# Non-equilibrium Casimir pressure from two coupled amplitudes

## Premises

I take a liquid film between silicon plates at $z=0$ and $z=L$, periodic in the plane with area $S$ and at rest on average. Its mean temperature is $T+G(z-L/2)$, so $G$ is the gradient and $\Delta T=GL$ is the difference across the film. I want the pressure that thermal fluctuations add in the steady state when $G\neq0$. My premises are these:

- There is no gravity, and the fluctuations obey the linearised equations of an incompressible fluid with white thermal noise.
- The mass density $\rho$, specific heat $c_p$, kinematic viscosity $\nu$, thermal diffusivity $D_T$, the other thermodynamic coefficients and the noise strengths are constants, taken at $T$.
- The walls are stress-free and perfectly conducting: $v_z=\partial_zv_x=\partial_zv_y=\delta T=0$ on both.
- The local pressure is the equilibrium function of the local mass and internal energy densities, and the fluctuations driven by the gradient are isobaric to first order.

With independent random sources $\mathbf f$ and $f_T$, the velocity and temperature fluctuations obey

$$\partial_t\mathbf v=-\frac{\nabla\delta p}{\rho}+\nu\nabla^2\mathbf v+\mathbf f,\qquad \nabla\cdot\mathbf v=0,$$

$$\partial_t\,\delta T=D_T\nabla^2\delta T-Gv_z+f_T .$$

## One roll and one temperature amplitude

I pick an in-plane wave vector of length $q$, put the $x$ axis along it, and write $k=n\pi/L$ with $n=1,2,\dots$ and $K^2=q^2+k^2$. I keep one temperature pattern and one flow roll:

$$\delta T=\theta(t)\,\frac{2}{\sqrt{SL}}\cos qx\,\sin kz,$$

$$\mathbf v=u(t)\,\frac{2}{K\sqrt{SL}}\left(-k\sin qx\cos kz,\;0,\;q\cos qx\sin kz\right).$$

Both patterns have unit norm over the film, satisfy the wall conditions, and are eigenfunctions of $\nabla^2$ with eigenvalue $-K^2$. The roll is divergence-free and does not cross the walls, so it is orthogonal to $\nabla\delta p$. Its $z$ component has the shape of the temperature pattern. The pair of amplitudes therefore closes on itself:

$$\dot u=-au+\eta_u,\qquad \dot\theta=-b\theta-gu+\eta_\theta,$$

$$a=\nu K^2,\qquad b=D_TK^2,\qquad g=Gq/K .$$

Equipartition at $G=0$ gives the variances $\sigma_u=k_BT/\rho$ and $\sigma_\theta=k_BT^2/(\rho c_p)$. The fluctuation-dissipation theorem then fixes the noises:

$$\langle\eta_u(t)\eta_u(t')\rangle=2a\sigma_u\,\delta(t-t'),\qquad \langle\eta_\theta(t)\eta_\theta(t')\rangle=2b\sigma_\theta\,\delta(t-t').$$

Setting the time derivatives of the three second moments to zero gives

$$\langle u^2\rangle=\sigma_u,\qquad (a+b)\langle u\theta\rangle=-g\langle u^2\rangle,\qquad b\langle\theta^2\rangle=b\sigma_\theta-g\langle u\theta\rangle .$$

I solve these in order:

$$\langle u\theta\rangle=-\frac{g\sigma_u}{a+b},\qquad \langle\theta^2\rangle=\sigma_\theta+\frac{g^2\sigma_u}{b(a+b)} .$$

The velocity variance does not depend on $G$, so the gradient adds neither kinetic energy nor convective momentum flux. It does correlate velocity with temperature, and that correlation feeds the temperature variance. Subtracting the equilibrium term $\sigma_\theta$ leaves the non-equilibrium (NE) part

$$\langle\theta^2\rangle_{\rm NE}=A\,\frac{q^2}{(q^2+k^2)^3},\qquad A=\frac{k_BT\,G^2}{\rho D_T(\nu+D_T)} .\tag{1}$$

This peaks at $q=k/\sqrt2$ with the value $\frac{A}{2k^4}\left(\frac{2}{3}\right)^3$. For $n=1$ the ratio of the peak to the equilibrium variance is

$$R=\frac{AL^4}{2\pi^4\sigma_\theta}\left(\frac{2}{3}\right)^3.$$

## One basis function across the film

My smallest model of the film keeps the single transverse function $\sin(\pi z/L)$, with one such pair of amplitudes for each in-plane pattern. I do the in-plane sum for general $n$, since the comparison will need it.

The wave vectors $\pm\mathbf q$ share two real patterns, a cosine and a sine, so there is one pair per wave vector. For $S\to\infty$ the sum becomes $S\int d^2q/(2\pi)^2$. A pattern of unit norm contributes $\langle\theta^2\rangle/(SL)$ to the volume average of $\delta T^2$. The contribution of the index $n$ is therefore

$$V_n=\frac{A}{2\pi L}\int_0^\infty\frac{q^3\,dq}{(q^2+k^2)^3}=\frac{A}{8\pi Lk^2}=\frac{AL}{8\pi^3n^2}.\tag{2}$$

The integral converges at both ends, so no cutoff enters. The model's variance is $V_1=AL/(8\pi^3)$, which is linear in $L$. I can read the power from the factors: a pair with $q$ of order $\pi/L$ has an excess variance proportional to $L^4$, the number of such pairs per area goes as $L^{-2}$, and the average over the thickness brings $L^{-1}$.

## Comparison with the full layer

The sines are a complete basis for $\delta T$. The remaining divergence-free flows have $v_z=0$ and do not drive the temperature. Different pairs have independent noises, so their variances add. With an overbar for the layer average and $\sum n^{-2}=\pi^2/6$,

$$\overline{\langle\delta T^2\rangle}_{\rm NE}=\sum_{n=1}^\infty V_n=\frac{\pi^2}{6}V_1=\frac{1}{6}\,\frac{k_BT\,L\,G^2}{8\pi\rho D_T(\nu+D_T)} .\tag{3}$$

The one-function model thus has the same dependence on $L$, $G$ and every fluid parameter as the general result, and differs from it by the pure number $6/\pi^2$. One function holds 60.8% of the variance, two hold 76.0% and ten hold 94.2%.

For the profile I put $\xi=z/L$ and weight each $V_n$ with $2\sin^2 n\pi\xi$. The Fourier series $\sum_n n^{-2}\sin^2 n\pi\xi=\tfrac12\pi^2\xi(1-\xi)$, valid for $0\le\xi\le1$, gives

$$\langle\delta T^2(z)\rangle_{\rm NE}=\frac{AL}{8\pi}\,\xi(1-\xi).$$

The model has $2V_1\sin^2\pi\xi$ in place of this parabola. At mid-plane it reaches the fraction $8/\pi^2$ of the full value, or 81.1%.

The one-function profile lies below the parabola and misses the largest fraction near the walls, where it rises quadratically and the full variance rises linearly. I plot both, together with the sums over the first two and the first ten functions, in units of $AL/(8\pi)$, so the curves do not depend on $L$, $G$ or the fluid. The second function fills in the flanks but adds nothing at mid-plane, and ten functions follow the parabola closely.

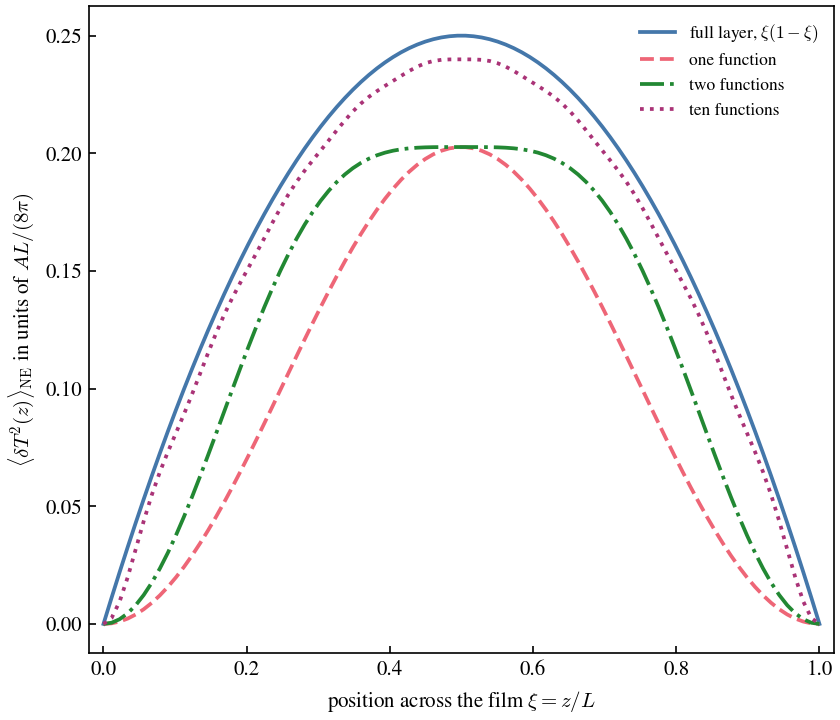

## From variance to pressure

Let $e$ be the internal energy per volume. I define $p_{\rm NE}$ as the part of $\langle p(\rho+\delta\rho,e+\delta e)\rangle-p(\rho,e)$ that depends on the gradient, where $\rho$ and $e$ are the mean densities. I expand to second order, and the linear terms average to zero.

A prime denotes $d/dT$ at constant pressure, and the subscripts $\rho$ and $e$ on $p$ denote partial derivatives. Isobaric fluctuations have $\delta\rho=\rho'\delta T$ and $\delta e=e'\delta T$, so

$$p_{\rm NE}=\tfrac12\left(p_{\rho\rho}\rho'^2+2p_{\rho e}\rho'e'+p_{ee}e'^2\right)\langle\delta T^2\rangle_{\rm NE}.$$

Along an isobar $p(\rho(T),e(T))$ is constant. Differentiating once gives $p_\rho=-p_ee'/\rho'$. Differentiating twice shows that the bracket equals $-(p_\rho\rho''+p_ee'')$. Hence

$$p_{\rm NE}=-\tfrac12\,p_e\left(e''-e'\frac{\rho''}{\rho'}\right)\langle\delta T^2\rangle_{\rm NE}.$$

I take the expansion coefficient $\alpha=-\rho'/\rho$ to be nonzero, so that $\rho''/\rho'=\alpha'/\alpha-\alpha$. With the specific enthalpy $h$ I have $e=\rho h-p$ and $h'=c_p$. The terms containing $h$ itself cancel, leaving

$$e''-e'\frac{\rho''}{\rho'}=-\alpha\rho c_pB,\qquad B=1-\frac{c_p'}{\alpha c_p}+\frac{\alpha'}{\alpha^2}.$$

Let $\kappa_T$ be the isothermal compressibility and $\gamma=c_p/c_v$. The identity $c_p-c_v=T\alpha^2/(\rho\kappa_T)$ turns $p_e=\alpha/(\rho c_v\kappa_T)$ into $(\gamma-1)/(\alpha T)$. I arrive at

$$p_{\rm NE}=C\,\langle\delta T^2\rangle_{\rm NE},\qquad C=\frac{\rho c_p(\gamma-1)}{2T}\,B .\tag{4}$$

For an ideal gas with constant $c_p$, $\alpha=1/T$ gives $B=0$, as required by its linear equation of state $p=(\gamma-1)e$.

The one-function model has the layer-averaged pressure $p_1=CV_1$. The general result follows from (3) and (4):

$$\boxed{\;\bar p_{\rm NE}=\frac{\pi^2}{6}\,p_1=\frac{1}{6}\,\frac{c_p(\gamma-1)B}{2}\,\frac{k_B\,L\,G^2}{8\pi D_T(\nu+D_T)}\;}\tag{5}$$

At fixed gradient it grows as $L$. At fixed $\Delta T$ it falls as $1/L$. It is even in $G$, and for $\gamma>1$ its sign is that of $B$.

## Numbers

For an ethanol film I substitute a model liquid with the following assumed, round parameters. The results are the model's and not ethanol's.

| Parameter | Assumed value |
|---|---|
| $\rho$ | 800 kg/m³ |
| $c_p$ | 2400 J/(kg K) |
| $c_p'$ | 9 J/(kg K²) |
| $\alpha$ | 10⁻³ K⁻¹ |
| $\alpha'$ | 2 × 10⁻⁶ K⁻² |
| $\gamma$ | 1.2 |
| $\nu$ | 1.4 × 10⁻⁶ m²/s |
| $D_T$ | 9 × 10⁻⁸ m²/s |

I set $T$ = 300 K and $G$ = 10⁶ K/m. The conductive heat flux $\rho c_pD_TG$ is then 1.73 × 10⁵ W/m². With the compiled thermal conductivity of silicon, 130 W/(m K) (Ioffe Institute), this flux drops 0.665 K across each plate of thickness 500 µm. The outer faces must differ in temperature by $\Delta T$ plus twice that drop.

The coefficients are $A$ = 38.6 K²/m, $B$ = −0.750 and $C$ = −480 Pa/K². They give:

| $L$ (µm) | $\Delta T$ (K) | $R$ | $V_1$ (K²) | Full variance (K²) | $p_1$ (Pa) | $\bar p_{\rm NE}$ (Pa) |
|---|---|---|---|---|---|---|
| 1 | 1 | 0.0907 | 1.56 × 10⁻⁷ | 2.56 × 10⁻⁷ | −7.47 × 10⁻⁵ | −1.23 × 10⁻⁴ |
| 3 | 3 | 7.35 | 4.67 × 10⁻⁷ | 7.68 × 10⁻⁷ | −2.24 × 10⁻⁴ | −3.69 × 10⁻⁴ |
| 10 | 10 | 907 | 1.56 × 10⁻⁶ | 2.56 × 10⁻⁶ | −7.47 × 10⁻⁴ | −0.00123 |

In the thinnest film the excess variance of the most strongly driven pair is below its equilibrium variance. In the thickest it is more than a hundred times the equilibrium variance. The pressure follows the same linear law in $L$ in both cases.

Here $B$ is negative, so the fluctuations lower the mean pressure below the value that the equation of state gives at the same mean densities. The sign rests on the assumed derivatives. With the other parameters fixed, $B$ vanishes at $c_p'=c_p(\alpha+\alpha'/\alpha)$, which is 7.20 J/(kg K²), and for smaller $c_p'$ the non-equilibrium pressure is positive.